\subsection*{The cumulant and three claims}

\textbf{Student.} Take $M$ hydrogen molecules so far apart that they do not interact. Their energy should be proportional to $M$. But it is computed from the two-particle density matrix, which counts electron pairs, and the number of pairs grows as $M^2$. How can both be true?

\textbf{Lecturer.} We split that matrix into products of one-particle matrices and a remainder, and prove that the remainder is additive. Fix a finite set of orthonormal spin orbitals $\varphi_p$, with $\{a_p,a_q^\dagger\}=\delta_{pq}$ and $\{a_p,a_q\}=0$. For a normalised state $\Psi$ define
\begin{equation}
g_{pr}=\langle a_p^\dagger a_r\rangle,\qquad
G(pq,rs)=\langle a_p^\dagger a_q^\dagger a_s a_r\rangle .
\end{equation}
Two-particle traces run over ordered pairs, $\mathrm{Tr}\,G=\sum_{pq}G(pq,pq)$. The matrix $g$ is Hermitian. Its eigenvalues $n_k$ are the occupation numbers, and the orbitals that make it diagonal are the natural spin orbitals. The two-particle cumulant $L$ is defined by
\begin{equation}\label{def}
G(pq,rs)=g_{pr}g_{qs}-g_{ps}g_{qr}+L(pq,rs).
\end{equation}
Like $G$, it changes sign when $p$ and $q$, or $r$ and $s$, are exchanged.

\textbf{Student.} So far you have named a difference. What do you claim about it?

\textbf{Lecturer.} Three things. If $\Psi$ has a definite electron number $N$, then
\begin{equation}\label{sum}
\sum_q L(pq,rq)=(g^2-g)_{pr},
\end{equation}
and
\begin{equation}\label{tr}
\mathrm{Tr}\,L=-\sum_k n_k(1-n_k).
\end{equation}
For the third claim, divide the spin orbitals into disjoint sets $A$ and $B$ and take the antisymmetrised product
\begin{equation}\label{prod}
\Psi=\hat A\hat B|0\rangle .
\end{equation}
Here $\hat A$ is a linear combination of products of $N_A$ creation operators from $A$, with $\hat A|0\rangle$ normalised, and likewise for $\hat B$. Then
\begin{equation}\label{add}
g=g^A+g^B,\qquad L=L^A+L^B ,
\end{equation}
where each fragment's matrices are computed from its own state and are zero when any index lies outside that fragment.

\subsection*{First route: operator algebra}

\textbf{Lecturer.} Let $\hat N=\sum_q a_q^\dagger a_q$. The anticommutation relations give $\hat Na_r=a_r(\hat N-1)$. Setting $s=q$ in $G$ and summing puts $\hat N$ between the two outer operators:
\begin{equation}\label{con}
\sum_q G(pq,rq)=\langle a_p^\dagger a_r(\hat N-1)\rangle=(N-1)g_{pr}.
\end{equation}
Since $\mathrm{Tr}\,g=N$, the same sum over the product terms is
\begin{equation}
\sum_q(g_{pr}g_{qq}-g_{pq}g_{qr})=Ng_{pr}-(g^2)_{pr}.
\end{equation}
Subtract this from \eqref{con}. The terms $Ng_{pr}$ cancel and leave \eqref{sum}. Now set $r=p$ and sum over $p$. The result is $\mathrm{Tr}\,g^2-\mathrm{Tr}\,g$, which in terms of the eigenvalues is \eqref{tr}. The trace of \eqref{con} itself is $\mathrm{Tr}\,G=N(N-1)$.

\textbf{Student.} I distrust that minus sign. The diagonal elements of $G$ are squared norms. How can a part of it have a negative trace?

\textbf{Lecturer.} Because $L$ is a difference, and the product terms count too many pairs. In the natural basis $n_k=\|a_k\Psi\|^2$ and $1-n_k=\|a_k^\dagger\Psi\|^2$, so $0\le n_k\le1$ and $\mathrm{Tr}\,L\le0$. The product terms have the trace $N^2-\sum_k n_k^2$, which exceeds $N(N-1)$ as soon as one occupation is fractional. The cumulant removes the excess.

If $\mathrm{Tr}\,L=0$, every $n_k$ is 0 or 1. Each natural spin orbital is then either present in all determinants of $\Psi$ or absent from all, so $\Psi$ is a single determinant. For that state $G(pq,rs)=n_pn_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr})$, and $L=0$. At fixed $N$, therefore, a vanishing trace, a vanishing cumulant and a single determinant are equivalent.

\textbf{Student.} Now the product state. Operators of $A$ anticommute with those of $B$ at any distance. Why should expectation values factorise?

\textbf{Lecturer.} Let $O_A$ be a product of creation and annihilation operators from $A$, and $O_B$ one from $B$. The state \eqref{prod} has a definite electron number in each fragment, so $\langle O_AO_B\rangle$ vanishes unless each factor conserves that number. If both do, each contains an even number of operators and commutes with all operators of the other fragment. The operator $C=\hat A^\dagger O_A\hat A$ is then also even and number conserving. It maps the vacuum to a multiple of itself, $C|0\rangle=\langle O_A\rangle_A|0\rangle$, where the subscript denotes the fragment's own state. Hence
\begin{equation}\label{fac}
\langle O_AO_B\rangle
=\langle0|\hat B^\dagger O_B\hat B\,C|0\rangle
=\langle O_A\rangle_A\langle O_B\rangle_B .
\end{equation}
For $g$ this settles the matter. An element with one index in each fragment transfers an electron and vanishes, and the other elements are those of $g^A$ or $g^B$.

For $G$ there are three cases. First, let all four indices lie in one fragment, say $A$. Then $G$ and $g$ take their values in the state of $A$, and $L=L^A$.

Second, let the pair $p,q$ and the pair $r,s$ contain different numbers of indices from $A$. The operator changes $N_A$, so $G=0$. Each product in \eqref{def} contains an element of $g$ between the fragments and vanishes too. Thus $L=0$.

Third, let each pair have one index in each fragment. By antisymmetry it suffices to take $p,r\in A$ and $q,s\in B$. Moving $a_r$ past two operators of $B$ costs no sign, and \eqref{fac} gives
\begin{equation}\label{cross}
G(pq,rs)=\langle a_p^\dagger a_r\,a_q^\dagger a_s\rangle=g^A_{pr}g^B_{qs}.
\end{equation}
This is the first product in \eqref{def}. The second vanishes because $g_{ps}=0$, so again $L=0$. The cases cover all elements, and \eqref{add} follows.

\textbf{Student.} Exchange $r$ and $s$ in \eqref{cross}, and you have a negative element of $G$ connecting two distant molecules. Has that disappeared?

\textbf{Lecturer.} It remains in $G$. For $p,s\in A$ and $q,r\in B$ it equals $-g^A_{ps}g^B_{qr}$, which is the exchange product in \eqref{def}. That product carries the whole effect of antisymmetry between the fragments and leaves none for $L$.

\subsection*{Second route: a generating function}

\textbf{Student.} That proof rests on $\hat N$ and on the factorisation \eqref{fac}. Can you reach the result with neither?

\textbf{Lecturer.} Yes, from properties of determinants. Write $\Psi=\sum_I c_I|I\rangle$, where $I$ is an increasing list of $N$ spin orbitals and $|I\rangle$ is their Slater determinant. Given a square matrix $U$, replace every orbital $\varphi_r$ by $\sum_p\varphi_pU_{pr}$ and take the overlap of the new state with $\Psi$. The overlap of two Slater determinants is the determinant of their orbital overlaps, so we obtain
\begin{equation}\label{Z}
Z=\sum_{I,J}c_I^*c_J\det U_{IJ},
\end{equation}
where $U_{IJ}$ is the submatrix with rows $I$ and columns $J$.

Put $U=1+X$. On the wave function the replacement acts as $\prod_i[1+X(i)]$, with $X(i)$ acting on electron $i$. Its first-order term is the one-body operator $\sum_iX(i)$, and its second-order term is the two-body operator $\sum_{i<j}X(i)X(j)$. Their expectation values are given by $g$ and $G$:
\begin{equation}
Z=1+\sum X_{pr}g_{pr}+\frac12\sum X_{pr}X_{qs}G(pq,rs)+O(X^3).
\end{equation}
Unmarked sums run over all indices. Since $Z=1$ at $X=0$, its logarithm has a Taylor series there:
\begin{equation}\label{lnZ}
\ln Z=\sum X_{pr}g_{pr}
+\frac12\sum X_{pr}X_{qs}\,[G(pq,rs)-g_{pr}g_{qs}]+O(X^3).
\end{equation}

\textbf{Student.} That bracket is not $L$. The logarithm has removed the direct product and missed the exchange product.

\textbf{Lecturer.} A second function supplies it. Let $D=\det(1+g^TX)$, with $T$ the transpose. Expanding $\ln D=\mathrm{Tr}\ln(1+g^TX)$ gives
\begin{equation}\label{lnD}
\ln D=\sum X_{pr}g_{pr}-\frac12\sum X_{pr}X_{qs}\,g_{ps}g_{qr}+O(X^3).
\end{equation}
The linear terms of \eqref{lnZ} and \eqref{lnD} agree, and their difference is
\begin{equation}\label{F}
F=\ln\frac ZD=\frac12\sum X_{pr}X_{qs}L(pq,rs)+O(X^3).
\end{equation}
Because $L(pq,rs)=L(qp,sr)$, each element of $L$ is the second derivative of $F$ with respect to $X_{pr}$ and $X_{qs}$ at $X=0$.

\textbf{Student.} And where is the electron number, if there is no number operator?

\textbf{Lecturer.} In the size of the submatrices. Every determinant in \eqref{Z} is $N\times N$, so $Z$ is a homogeneous polynomial of degree $N$ in the elements of $U$. Euler's theorem for homogeneous functions gives
\begin{equation}
\sum_{qs}(\delta_{qs}+X_{qs})\frac{\partial\ln Z}{\partial X_{qs}}=N .
\end{equation}
Differentiate with respect to $X_{pr}$ and set $X=0$. The right side is constant and drops out. On the left, the first derivative of $\ln Z$ is $g_{pr}$, and the second derivative of $\ln Z=F+\ln D$ is $L(pq,rs)-g_{ps}g_{qr}$. Therefore
\begin{equation}
g_{pr}+\sum_q\,[L(pq,rq)-g_{pq}g_{qr}]=0 .
\end{equation}
This is \eqref{sum}, and its trace is \eqref{tr}.

For the product state, number the orbitals of $A$ before those of $B$. Each list then consists of $N_A$ orbitals from $A$ followed by $N_B$ from $B$, and its coefficient is the product of the two fragment coefficients. If $X$ has no elements between $A$ and $B$, every submatrix in \eqref{Z} is block diagonal with square blocks. Its determinant factorises, and $Z=Z_AZ_B$.

\textbf{Student.} You chose an $X$ that cannot detect the elements in dispute. To obtain all of $L$ you must allow the off-diagonal blocks.

\textbf{Lecturer.} Then restore them. Each term in the Leibniz expansion of a determinant uses every row and every column once. If it pairs some rows of $A$ with columns of $B$, it must pair equally many rows of $B$ with columns of $A$. It therefore contains equally many factors from the two off-diagonal blocks. Through second order, the new terms are constant multiples of $X_{pr}X_{qs}$ with $p,s\in A$ and $q,r\in B$.

To find the constants, note that exchanging the columns assigned to rows $p$ and $q$ reverses the sign of a Leibniz term. Each determinant, and hence $Z$, obeys
\begin{equation}
\frac{\partial^2Z}{\partial X_{pr}\,\partial X_{qs}}
=-\frac{\partial^2Z}{\partial X_{ps}\,\partial X_{qr}} .
\end{equation}
The variables on the right lie in the diagonal blocks, where we know that $Z=Z_AZ_B$. At $X=0$ the right side is thus $-g^A_{ps}g^B_{qr}$, and
\begin{equation}
Z=Z_AZ_B-Y+O(X^3),\qquad
Y=\sum_{p,s\in A}\;\sum_{q,r\in B}X_{pr}X_{qs}\,g^A_{ps}g^B_{qr}.
\end{equation}
The linear terms give $g=g^A+g^B$, and the logarithm is $\ln Z=\ln Z_A+\ln Z_B-Y+O(X^3)$.

\textbf{Student.} So $\ln Z$ is not additive.

\textbf{Lecturer.} Neither is $\ln D$. Insert $g=g^A+g^B$ in the quadratic term of \eqref{lnD}. The parts with both factors from one fragment belong to $\ln D_A$ and $\ln D_B$. The two mixed parts are equal, and each contributes $-Y/2$. So $\ln D=\ln D_A+\ln D_B-Y+O(X^3)$. In the difference $Y$ cancels:
\begin{equation}
F=F_A+F_B+O(X^3).
\end{equation}
This holds for arbitrary $X$, and its second derivatives give $L=L^A+L^B$.

\subsection*{The distant molecules}

\textbf{Student.} I asked about $M$ molecules and their energy. You have treated two fragments and no Hamiltonian.

\textbf{Lecturer.} A product of $M-1$ molecular states is itself a fragment of definite electron number, so induction gives $L=\sum_mL^m$, with $m$ labelling the molecules. Let $h_{pr}$ be the one-electron integrals, $V(pq,rs)$ the Coulomb integral between the densities $\varphi_p^*\varphi_r$ and $\varphi_q^*\varphi_s$, and $E_{\rm nuc}$ the repulsion of the fixed nuclei. The energy is
\begin{equation}\label{E}
E=E_{\rm nuc}+\sum h_{pr}g_{pr}
+\frac12\sum V(pq,rs)\,[g_{pr}g_{qs}-g_{ps}g_{qr}+L(pq,rs)].
\end{equation}
By additivity, the part containing $L$ is a sum of $M$ molecular terms.

\textbf{Student.} But the products of $g$ connect every molecule with every other, and the Coulomb force has a long range.

\textbf{Lecturer.} Here we need further premises. Suppose that orbitals of different molecules do not overlap. Then $V(pq,rs)$ vanishes unless $p,r$ share a molecule and $q,s$ share a molecule. For two different molecules, \eqref{cross} makes the contribution the Coulomb repulsion of their electron densities. Add the attraction of each density to the other molecule's nuclei and the repulsion between the two sets of nuclei. The total is the electrostatic energy of two localised charge distributions, which tends to zero as their separation grows. By distant we mean this limit, taken at fixed $M$. Then \eqref{E} is a sum of molecular energies, and $E=ME_1$ for identical molecules of energy $E_1$.

\textbf{Student.} Show me a cumulant whose elements I can add up by hand.

\textbf{Lecturer.} Model each molecule by a bonding orbital, with spin orbitals 1 and 2, and an antibonding orbital, with spin orbitals 3 and 4. Take the state
\begin{equation}
\Psi_1=(u\,a_1^\dagger a_2^\dagger-v\,a_3^\dagger a_4^\dagger)|0\rangle,
\qquad u=\cos\theta,\quad v=\sin\theta .
\end{equation}
Let the two determinants have energies $E_0$ and $E_0+\Delta$ and be coupled by the matrix element $\kappa$, with $\Delta$ and $\kappa$ positive. The energy $E_0+\Delta\sin^2\theta-\kappa\sin2\theta$ is lowest at $\tan2\theta=2\kappa/\Delta$, with $0<\theta<\pi/4$, where
\begin{equation}
E_1=E_0+\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+\kappa^2}.
\end{equation}
The matrix $g$ is diagonal, with $n_1=n_2=u^2$ and $n_3=n_4=v^2$. Apart from those related by antisymmetry, the nonzero elements of $G$ are $G(12,12)=u^2$, $G(34,34)=v^2$ and $G(12,34)=G(34,12)=-uv$. Subtracting the products gives
\begin{equation}
\begin{aligned}
L(12,12)&=L(34,34)=u^2v^2,\\
L(13,13)&=L(14,14)=L(23,23)=L(24,24)=-u^2v^2,\\
L(12,34)&=L(34,12)=-uv .
\end{aligned}
\end{equation}
For $p=r=1$ the sum in \eqref{sum} is $u^2v^2-2u^2v^2=-u^2v^2$, which equals $n_1^2-n_1$. The trace counts each diagonal element twice and is $-4u^2v^2=-\sin^22\theta$. For $M$ molecules, with $N=2M$,
\begin{equation}
\mathrm{Tr}\,L=-M\sin^22\theta,\qquad
\mathrm{Tr}\,G=2M+4M(M-1)=N(N-1).
\end{equation}
The term $2M$ counts ordered pairs within molecules. The term $4M(M-1)$ counts ordered pairs on different molecules, and it lies entirely in the products of $g$. That answers your first question: the pairs responsible for the quadratic growth contribute nothing to $L$, and their repulsion drops out in the distant limit.

This split of $\mathrm{Tr}\,G$ into pairs within and between molecules is plotted against $M$ on logarithmic axes, together with $-\mathrm{Tr}\,L$ for the values $\Delta=40$ eV and $\kappa=5$ eV assumed below. The pairs on different molecules soon make up almost all of $\mathrm{Tr}\,G$, whose slope approaches 2. The line for $-\mathrm{Tr}\,L$ has slope 1 throughout and runs parallel to the count of pairs within molecules.

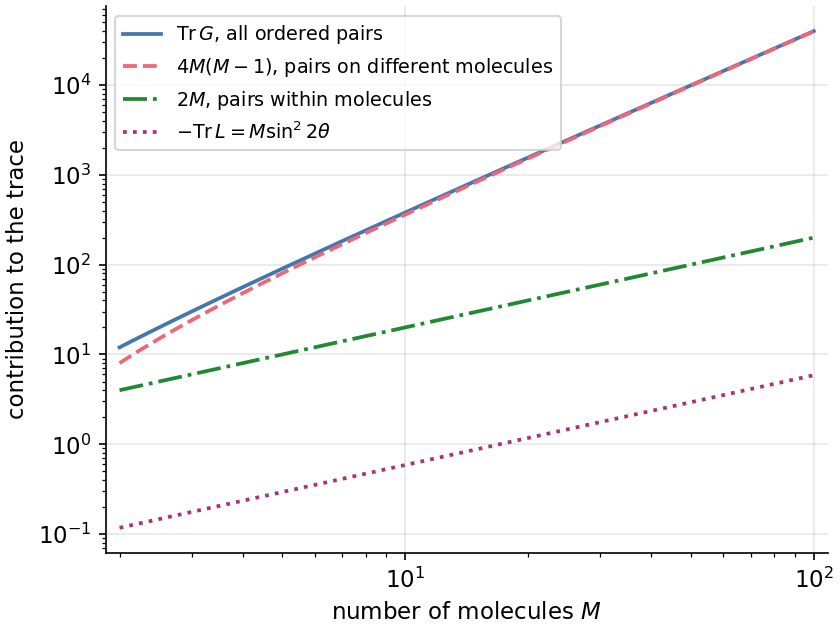

Assume the model parameters $\Delta=40$ eV and $\kappa=5$ eV. They give $v^2=0.0149$ and the following values for the model.

\begin{center}
\begin{tabular}{rrrr}
$M$ & $\mathrm{Tr}\,G$ & $\mathrm{Tr}\,L$ & $E-ME_0$ (eV)\\ \hline
1 & 2 & $-0.0588$ & $-0.616$\\
2 & 12 & $-0.118$ & $-1.23$\\
10 & 380 & $-0.588$ & $-6.16$\\
100 & 39800 & $-5.88$ & $-61.6$
\end{tabular}
\end{center}

\textbf{Student.} If I invent an $L$ that obeys \eqref{sum}, does it belong to some $N$-electron state?

\textbf{Lecturer.} It need not. In our molecule, double $L(12,34)$, $L(34,12)$ and their antisymmetric partners. None of them enters \eqref{sum}. But $G(pq,rs)$ is the overlap of $a_qa_p\Psi$ with $a_sa_r\Psi$, so the Cauchy--Schwarz inequality requires $|G(12,34)|^2\le G(12,12)\,G(34,34)$. Your matrix has $4u^2v^2$ on the left and $u^2v^2$ on the right. The sum rule is necessary for $N$-representability, but it is not sufficient.

\subsection*{What each route assumes}

\textbf{Student.} Then list the premises. Where would each proof break?

\textbf{Lecturer.} The first route assumes the anticommutation relations of an orthonormal basis. For the sum rule it uses $\hat N\Psi=N\Psi$, in the last step of \eqref{con}. For additivity it uses the product form and a definite electron number in each fragment, which together gave \eqref{fac} and the vanishing of the transfer terms.

The second route assumes a finite expansion in determinants of orthonormal orbitals, and normalisation, so that the logarithm can be expanded about $X=0$. Antisymmetry enters through the signs in the Leibniz expansion. For the sum rule, all determinants must have the same size, which makes $Z$ homogeneous. For additivity, the coefficients must factorise and the diagonal blocks must be square, which again means definite $N_A$ and $N_B$.

Neither route uses a Hamiltonian or requires an eigenstate. The absence of interaction is a separate premise, needed for $E=ME_1$.

\textbf{Student.} Perhaps the definite electron number is a convenience of your proofs. What if I drop it?

\textbf{Lecturer.} Stop at the middle expression of \eqref{con}, use $\mathrm{Tr}\,g=\langle\hat N\rangle$, subtract the products and take the trace:
\begin{equation}\label{var}
\mathrm{Tr}\,L=\langle\hat N^2\rangle-\langle\hat N\rangle^2-\sum_kn_k(1-n_k).
\end{equation}
So \eqref{tr} holds if and only if the variance of $\hat N$ vanishes. The state $(u+v\,a_1^\dagger a_2^\dagger)|0\rangle$ has $n_1=n_2=v^2$ and variance $4u^2v^2$, and \eqref{var} gives the positive trace $2u^2v^2$. In the second route its $Z$ is a sum of terms of degree zero and two, and Euler's relation is lost.

Additivity fails as well. Multiply that state by a copy built on orbitals 3 and 4, regarded as a second fragment. Then $L(12,34)=\langle a_1^\dagger a_2^\dagger\rangle\langle a_4a_3\rangle=u^2v^2$ connects the fragments, although the state is a product.

\textbf{Student.} And the product form? Surely fragments that do not interact have it automatically.

\textbf{Lecturer.} Take two distant hydrogen atoms, with spin-up and spin-down orbitals 1, 2 on the first and 3, 4 on the second. For a spin-free Hamiltonian, the four states with one electron on each atom are degenerate. The singlet
\begin{equation}
\Psi=\frac1{\sqrt2}\,(a_1^\dagger a_4^\dagger-a_2^\dagger a_3^\dagger)|0\rangle
\end{equation}
is therefore an eigenstate, with a definite electron number on each atom. Its $g$ is diagonal with all occupations $1/2$, and $G(14,14)=1/2$. Hence $L(14,14)=1/2-1/4=1/4$ between the atoms at any distance. This state obeys \eqref{sum} and \eqref{tr}, because $N$ is definite, but it violates \eqref{add}. For the $M$ molecules we took the product of their individual states, and for that state both $L$ and the energy are sums of $M$ molecular terms.